# Appendix. The Born–Handy sum in relative coordinates and its response in a model of the H₂ B state

## A.1 Premises and question

Atomic units are used, and energies are converted to wavenumbers when quoted. Two nuclei $a$ and $b$ of equal charge have masses $M_a$, $M_b$ and positions $\mathbf R_a$, $\mathbf R_b$. The electrons have laboratory positions $\boldsymbol\xi_i$, and their Hamiltonian is non-relativistic and spin-free. The electronic function $\psi$ describes a non-degenerate $\Sigma$ state and is real, normalised and differentiable in the nuclear positions. Brackets denote integration over the electrons, and $\|F\|^2=\langle F|F\rangle$ includes a sum over components when $F$ is a vector.

The state is treated as isolated: the molecular wavefunction is taken to be a single product $\psi\chi$, with $\chi$ a function of the nuclear positions. Differentiating $\langle\psi|\psi\rangle=1$ gives $\langle\psi|\nabla_a\psi\rangle=0$ and $\langle\psi|\nabla_a^2\psi\rangle=-\|\nabla_a\psi\|^2$, and likewise for $b$. When the nuclear kinetic energy is applied to $\psi\chi$ and projected on $\psi$, the potential for $\chi$ therefore acquires the Born–Handy sum

$$E_{\rm ad}=\frac{\|\nabla_a\psi\|^2}{2M_a}+\frac{\|\nabla_b\psi\|^2}{2M_b}.\tag{1}$$

Each gradient is taken with the other nucleus and all $\boldsymbol\xi_i$ held fixed.

**Question.** In a model of the B $^1\Sigma_u^+$ state of H₂, what are the sign and size of the change in $E_{\rm ad}$ when (a) protons are replaced by deuterons, (b) the electronic origin is moved from the bond midpoint to a nucleus, (c) the bond length is doubled, (d) the orbitals are contracted, and (e) the spins are recoupled to a triplet?

## A.2 Transformation to relative coordinates

Define the internuclear vector, an origin on the axis and the electron positions relative to it by

$$\mathbf R=\mathbf R_b-\mathbf R_a,\qquad \mathbf O=\tfrac12(\mathbf R_a+\mathbf R_b)+s\mathbf R,\qquad \mathbf r_i=\boldsymbol\xi_i-\mathbf O .$$

The midpoint is $s=0$, and nucleus $b$ is $s=\tfrac12$. By translational invariance $\psi$ depends on the $\mathbf r_i$ and $\mathbf R$ but not on $\mathbf O$. Write $\mathbf D=\sum_i\nabla_i=i\mathbf P$, where $\mathbf P=\sum_i\mathbf p_i$ is the total electronic momentum. The chain rule gives

$$\nabla_a=-\nabla_{\mathbf R}-(\tfrac12-s)\mathbf D,\qquad \nabla_b=\nabla_{\mathbf R}-(\tfrac12+s)\mathbf D,\tag{2}$$

with $\nabla_{\mathbf R}$ taken at fixed $\mathbf r_i$. Insert (2) in (1), and use $1/\mu=1/M_a+1/M_b$ and $\|\mathbf D\psi\|^2=\langle P^2\rangle$:

$$E_{\rm ad}=\frac{\|\nabla_{\mathbf R}\psi\|^2}{2\mu}+\left[\frac{\frac12-s}{M_a}-\frac{\frac12+s}{M_b}\right]X_s+\left[\frac{(\frac12-s)^2}{2M_a}+\frac{(\frac12+s)^2}{2M_b}\right]\langle P^2\rangle .\tag{3}$$

The cross term contains the scalar product $X_s=\langle\nabla_{\mathbf R}\psi|\cdot\mathbf D\psi\rangle$.

**Rotation.** A $\Sigma$ function is unchanged by rotation about the axis. It can therefore be defined for all orientations so that it is invariant under a joint rotation of $\mathbf R$ and the $\mathbf r_i$. With $\mathbf L$ the electronic angular momentum about $\mathbf O$, this invariance reads $\mathbf L\psi=i\mathbf R\times\nabla_{\mathbf R}\psi$. Take $z$ along $\mathbf R$, so that $L_z\psi=0$. Splitting the gradient into parts along and across the axis gives

$$\|\nabla_{\mathbf R}\psi\|^2=\|\partial_R\psi\|^2+\frac{\langle L_x^2+L_y^2\rangle}{R^2}.\tag{4}$$

**Inversion.** For equal nuclear charges the electronic Hamiltonian commutes with inversion of the electrons through the midpoint, so a non-degenerate $\psi$ has definite parity. At $s=0$ this operation is independent of $\mathbf R$. Hence $\nabla_{\mathbf R}\psi$ has the parity of $\psi$, whereas $\mathbf D\psi$ has the opposite parity. Their components are orthogonal, and $X_0=0$ whether or not the masses are equal. Equations (3) and (4) then give the Kołos–Wolniewicz form

$$E_{\rm ad}=\underbrace{\frac{\langle\partial_R\psi|\partial_R\psi\rangle}{2\mu}}_{E_{\rm rad}}+\underbrace{\frac{\langle L_x^2+L_y^2\rangle}{2\mu R^2}}_{E_{\rm ang}}+\underbrace{\frac{\langle(\sum_i\mathbf p_i)^2\rangle}{8\mu}}_{E_P}.\tag{5}$$

**Other origins.** The functions for origin $s$ and for the midpoint are related by $\psi_s(\mathbf r_i;\mathbf R)=\psi_0(\mathbf r_i+s\mathbf R;\mathbf R)$. The gradient thus gains $s\mathbf D\psi$, and by the same orthogonality

$$\|\partial_R\psi\|^2\to\|\partial_R\psi\|^2+s^2\langle P_z^2\rangle,\qquad \frac{\langle L_x^2+L_y^2\rangle}{R^2}\to\frac{\langle L_x^2+L_y^2\rangle}{R^2}+s^2\langle P_x^2+P_y^2\rangle,\qquad X_s=s\langle P^2\rangle .\tag{6}$$

On insertion in (3), all multiples of $\langle P^2\rangle$ collect into the coefficient

$$\frac{[s+(\frac12-s)]^2}{2M_a}+\frac{[s-(\frac12+s)]^2}{2M_b}=\frac1{8\mu}.$$

The total (3) is therefore independent of the origin. Its separate terms depend on $s$, and the three-term form (5) belongs to the midpoint.

## A.3 A model of the B state

Place on each nucleus a normalised Gaussian, $\phi_a=(2\alpha/\pi)^{3/4}e^{-\alpha|\boldsymbol\xi-\mathbf R_a|^2}$ and likewise $\phi_b$. The exponent is an assumed parameter, $\alpha=$ 0.3 bohr⁻², independent of $R$ and of the masses. All numerical results below belong to this model. Define

$$\eta=\alpha R^2,\qquad n=\frac1{e^\eta-1},\qquad w=\eta n,\qquad \varepsilon=\frac{\alpha}{2\mu}.$$

The overlap of the Gaussians is $e^{-\eta/2}$, and the normalised orbitals are $\sigma_{g,u}=(\phi_a\pm\phi_b)/\sqrt{2(1\pm e^{-\eta/2})}$. Their singlet product is

$$\psi=\frac{\sigma_g(1)\sigma_u(2)+\sigma_u(1)\sigma_g(2)}{\sqrt2}=\frac{\phi_a(1)\phi_a(2)-\phi_b(1)\phi_b(2)}{\sqrt{2(1-e^{-\eta})}},\tag{7}$$

which has $^1\Sigma_u^+$ symmetry. The equality of (1) and (5) rests on the translational, rotational and inversion symmetry of a real normalised function. Function (7) has these properties, so the equality applies to it.

The required norms follow from overlaps. Let $\Phi(q)$ be a real unnormalised function of a parameter $q$, with $\psi=\Phi/\|\Phi\|$ and $k=\langle\Phi(q)|\Phi(q')\rangle$. Then

$$\|\partial_q\psi\|^2=\frac{\|\partial_q\Phi\|^2}{\|\Phi\|^2}-\frac{\langle\Phi|\partial_q\Phi\rangle^2}{\|\Phi\|^4}=\left.\partial_q\partial_{q'}\ln k\right|_{q'=q}.\tag{8}$$

For the last numerator in (7), taken at an unprimed and a primed geometry,

$$k=e^{-\alpha|\mathbf R_a-\mathbf R_a'|^2}+e^{-\alpha|\mathbf R_b-\mathbf R_b'|^2}-e^{-\alpha|\mathbf R_a-\mathbf R_b'|^2}-e^{-\alpha|\mathbf R_b-\mathbf R_a'|^2}.$$

**Laboratory route.** With nucleus $a$ fixed, $k=1+e^{-\alpha|\mathbf R-\mathbf R'|^2}-e^{-\alpha R^2}-e^{-\alpha R'^2}$. At $\mathbf R'=\mathbf R$ its value is $2(1-e^{-\eta})$, and its mixed second derivative is $2\alpha$ in each Cartesian direction. Its first derivative is $2\alpha Re^{-\eta}$ along the axis and zero across it. Equation (8) gives $\|\nabla_b\psi\|^2=\alpha(3+3n-\eta n^2)$, and nucleus $a$ gives the same by symmetry. The Born–Handy sum is

$$E_{\rm ad}=\varepsilon f(\eta),\qquad f=3+n(3-w).\tag{9}$$

**Relative route.** With the midpoint fixed, $k=4e^{-\alpha(R^2+R'^2)/4}\sinh(\alpha\mathbf R\cdot\mathbf R'/2)$. Equation (8), applied along and across the axis, gives together with (4)

$$\|\partial_R\psi\|^2=\frac\alpha2\left[\coth\frac\eta2-\frac{\eta/2}{\sinh^2(\eta/2)}\right],\qquad \langle L_x^2+L_y^2\rangle=\eta\coth\frac\eta2 .$$

By (2), $\nabla_a+\nabla_b=-\mathbf D$, so the momentum follows from a common translation of the nuclei. For two geometries differing by a translation $\mathbf v$, $k=2e^{-\alpha v^2}[1-e^{-\eta}\cosh(2\alpha\mathbf v\cdot\mathbf R)]$. This yields $\langle P_x^2\rangle=\langle P_y^2\rangle=2\alpha$ and $\langle P_z^2\rangle=\alpha(2+4w)$. Using $\coth(\eta/2)=1+2n$ and $1/\sinh^2(\eta/2)=4n(1+n)$, one finds

$$E_{\rm rad}=\varepsilon\left[\tfrac12+n-w(1+n)\right],\qquad E_{\rm ang}=\varepsilon(1+2n),\qquad E_P=\varepsilon\left(\tfrac32+w\right).\tag{10}$$

These three terms add up to (9).

**Bounds.** The series of $1/w=(e^\eta-1)/\eta$ starts at 1 and has positive coefficients, so $w$ lies below 1 and decreases with $\eta$. Since $dw/d\eta=n-w(1+n)$, the radial term equals $\varepsilon(\tfrac12+dw/d\eta)$, and as a squared norm it cannot be negative. Thus

$$0<w<1,\qquad -\tfrac12\le \frac{dw}{d\eta}<0.\tag{11}$$

**Reference case.** Take $R=$ 2.5 bohr and a proton mass of 1.007276 amu. Then $\eta=$ 1.875, $n=$ 0.181, $w=$ 0.340 and $\varepsilon=$ 35.86 cm⁻¹. Both routes give $E_{\rm ad}=$ 124.86 cm⁻¹.

## A.4 Response to five changes

Each change starts from the reference case.

### (a) Deuterons in place of protons

*Reasoning.* The electronic function contains no nuclear mass, so every term of (5) scales as $1/\mu$. With a deuteron mass of 2.013553 amu, the correction should fall by about one half in D₂. In HD the coefficient of the cross term in (3) is non-zero at the midpoint, but $X_0$ vanishes by parity. Because $1/\mu$ for HD is the mean of its values for H₂ and D₂, the correction must be the mean as well, a fall of about one quarter.

*Calculation.* Equation (9) gives 62.46 cm⁻¹ for D₂ and 93.66 cm⁻¹ for HD. The reductions are 49.98 % and 24.99 %.

### (b) Origin on a nucleus

*Reasoning.* Equation (1) contains no origin, so the total cannot change. For equal masses and $s=\tfrac12$, equation (6) raises the radial and angular terms together by $\langle P^2\rangle/(8\mu)$, which is the midpoint value of $E_P$. The last term of (3) becomes $2E_P$ and the cross term becomes $-2E_P$. These two cancel, so the radial and angular terms must now supply the whole correction. Using (5) unaltered at this origin would overestimate $E_{\rm ad}$ by $E_P$.

*Calculation.* The radial term rises by $\varepsilon(\tfrac12+w)=$ 30.11 cm⁻¹ and the angular term by $\varepsilon$. Their sum becomes 124.86 cm⁻¹, the reference total. The unaltered form (5) would give 190.82 cm⁻¹, too high by 52.8 %.

### (c) Doubled bond length

*Reasoning.* Stretching lowers $n$ and $w$, and with them $E_{\rm ang}$ and $E_P$. The radial term cannot reverse this trend, because (11) makes

$$\frac{df}{d\eta}=-n(1+n)(3-2w)-n^2$$

negative. The correction therefore falls monotonically towards $3\varepsilon$. By (9) and (11), its excess over this limit lies between $2n\varepsilon$ and $3n\varepsilon$. If $\tilde n$ is the value of $n$ at the doubled distance, the drop must lie between $(2n-3\tilde n)\varepsilon=$ 12.9 cm⁻¹ and $(3n-2\tilde n)\varepsilon=$ 19.4 cm⁻¹.

*Calculation.* At $R=$ 5.0 bohr, $\tilde n=$ 5.53 × 10⁻⁴ and $E_{\rm ad}=$ 107.64 cm⁻¹, a drop of 17.22 cm⁻¹. The radial term rises by 7.76 cm⁻¹, while the other two together fall by 24.98 cm⁻¹.

The radial term is the only one that rises with $R$, and the fall of $E_{\rm ang}$ and $E_P$ outweighs it at every distance. The figure shows the three midpoint terms (10) and their sum (9) against the bond length for H₂, with $\alpha=$ 0.3 bohr⁻² held fixed. At the doubled distance the terms are already close to their limits $\tfrac12\varepsilon$, $\varepsilon$ and $\tfrac32\varepsilon$, and the sum has almost reached $3\varepsilon=$ 107.58 cm⁻¹.

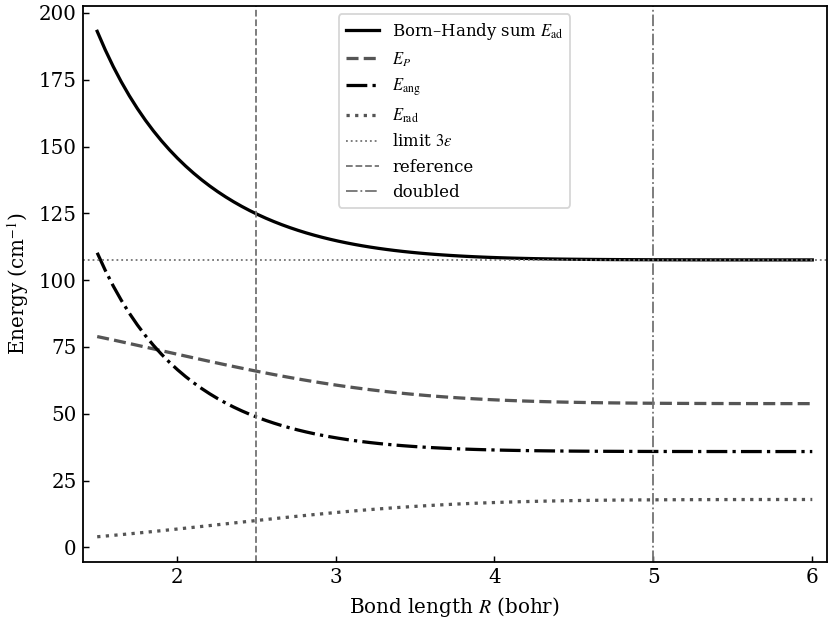

### (d) Contracted orbitals

*Reasoning.* A narrower Gaussian changes more under a given displacement of its centre, since $\|\nabla_a\phi_a\|^2=3\alpha$. Contraction also raises $\eta$ and so lowers $f$, which makes the response less than proportional to $\alpha$. Writing (9) as $E_{\rm ad}=(3\eta+3w-w^2)/(2\mu R^2)$ gives

$$\frac{\partial E_{\rm ad}}{\partial\alpha}=\frac1{2\mu}\left[3+(3-2w)\frac{dw}{d\eta}\right].$$

By (11) the bracket lies between $\tfrac32$ and 3, so the correction rises. For a second assumed exponent of 0.36 bohr⁻², the rise must lie between 10.8 and 21.5 cm⁻¹.

*Calculation.* Equation (9) gives 142.96 cm⁻¹, a rise of 18.10 cm⁻¹. An increase of 20 % in the exponent raises the correction by 14.5 %.

### (e) Triplet coupling of the same orbitals

*Reasoning.* The $^3\Sigma_u^+$ function is proportional to $\phi_a(1)\phi_b(2)-\phi_b(1)\phi_a(2)$. It follows from (7) by inverting electron 2 through the midpoint. This operation is unitary and commutes with $\partial_R$ and $\mathbf L$, so $E_{\rm rad}$ and $E_{\rm ang}$ are unchanged. It reverses $\mathbf p_2$, and hence the last term of $P^2=p_1^2+p_2^2+2\mathbf p_1\cdot\mathbf p_2$.

The diagonal momentum elements of $\sigma_g$ and $\sigma_u$ vanish by parity. In the singlet, therefore, $\langle\mathbf p_1\cdot\mathbf p_2\rangle=|\langle\sigma_g|\mathbf p|\sigma_u\rangle|^2$. The axial component of this matrix element has magnitude $\alpha Re^{-\eta/2}/\sqrt{1-e^{-\eta}}$, whose square is $\alpha w$, and the transverse components vanish. Equation (5) predicts

$$\Delta E_{\rm ad}=-\frac{4\alpha w}{8\mu}=-\varepsilon w,$$

a decrease smaller in magnitude than $\varepsilon$.

*Calculation.* With nucleus $a$ fixed, the triplet overlap is $k=2[e^{-\alpha|\mathbf R-\mathbf R'|^2/2}-e^{-\alpha(R^2+R'^2)/2}]$. Equations (8) and (1) give $E_{\rm ad}=\varepsilon[3+3n-w(1+n)]=\varepsilon(f-w)$, as predicted. Its value is 112.68 cm⁻¹, which is 12.18 cm⁻¹ below that of the singlet.

## A.5 Collected results

All entries are model values in cm⁻¹. The first four numerical columns are the terms of (3), with the gradient split by (4). Before rounding they add up to the Born–Handy sum, which is evaluated by the laboratory route.

| Case | Radial | Angular | Cross | $\langle P^2\rangle$ term | Born–Handy sum | Change |
|---|---|---|---|---|---|---|
| Reference H₂ | 10.04 | 48.85 | 0 | 65.97 | 124.86 | – |
| (a) D₂ | 5.02 | 24.44 | 0 | 33.00 | 62.46 | -62.40 |
| (a) HD | 7.53 | 36.64 | 0 | 49.48 | 93.66 | -31.20 |
| (b) Origin on $b$ | 40.15 | 84.71 | -131.93 | 131.93 | 124.86 | 0 |
| (c) Doubled $R$ | 17.80 | 35.90 | 0 | 53.94 | 107.64 | -17.22 |
| (d) Larger $\alpha$ | 13.83 | 53.17 | 0 | 75.95 | 142.96 | +18.10 |
| (e) Triplet | 10.04 | 48.85 | 0 | 53.79 | 112.68 | -12.18 |